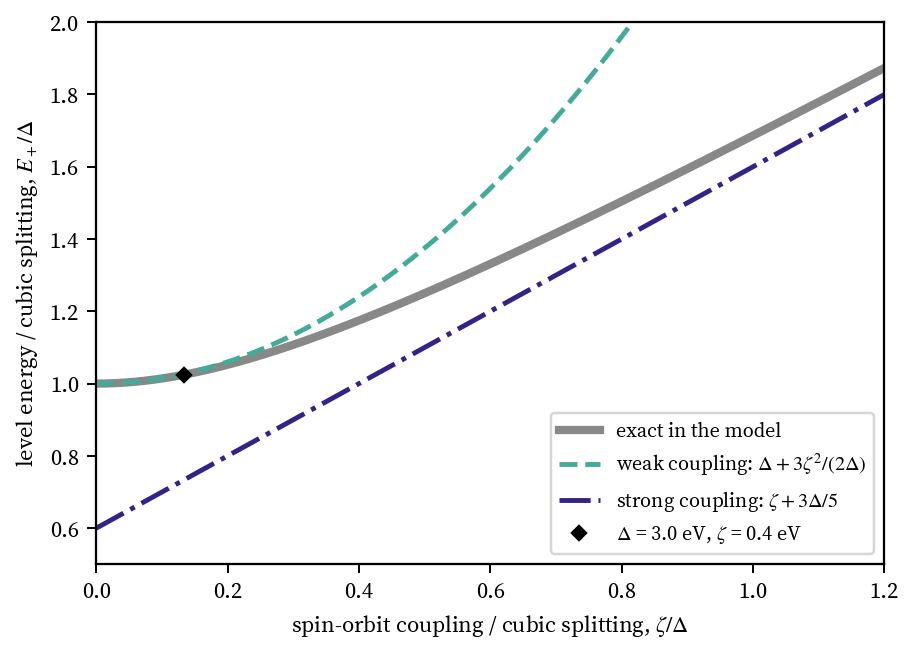

The graph shows one energy level rising as spin-orbit coupling grows. Both axes are ratios to the cubic splitting $\Delta$: the coupling $\zeta/\Delta$ runs from 0 to 1.2 horizontally, the level energy $E_+/\Delta$ from 0.5 to 2.0 vertically.

A thick grey curve, the model's exact result, starts flat at height 1, bends upward and becomes nearly straight, ending near 1.87. A dashed teal parabola starts along it, then climbs away above it, leaving the top of the frame near $\zeta/\Delta=0.8$. A dash-dotted dark blue straight line starts at 0.6, well below the grey curve, and closes in on it towards the right edge. A black diamond marks $\Delta=3.0$ eV, $\zeta=0.4$ eV, on the grey curve where the parabola still follows it.

The level belongs to a single 5d electron on an octahedral site; repulsion between electrons, covalency and distortions are left out. Without spin-orbit coupling it is the $e_g$ level, $\Delta$ above $t_{2g}$.

**Where to change over.** The grey curve runs between the two approximations, so see which one it lies nearer. Heights read from the graph:

| $\zeta/\Delta$ | parabola | grey | line |
|---|---|---|---|
| 0.4 | 1.24 | 1.17 | 1.00 |
| 0.6 | 1.54 | 1.33 | 1.20 |

At 0.4 grey is nearer the parabola, at 0.6 nearer the line. It passes midway just beyond 0.5: use the parabola to the left, the line to the right. Around the changeover both miss by about $0.14\Delta$, and the exact solution earns its place.

**Why the parabola wins on the left.** The flat start shows that a pure $e_g$ state has no first-order spin-orbit energy. Mixing with $t_{2g}$ below then pushes the level up as $\zeta^2$. At the diamond the parabola almost touches grey, while the line is about 0.9 eV too low.

**Why the line wins on the right.** There grey runs almost parallel to the line. Spin-orbit coupling now shapes the state first, giving it total angular momentum $j=5/2$ and energy $\zeta$, hence the slope of 1. The cubic field adds $\Delta$ times the state's $e_g$ share, so the line's starting height, 0.6, means 60% $e_g$.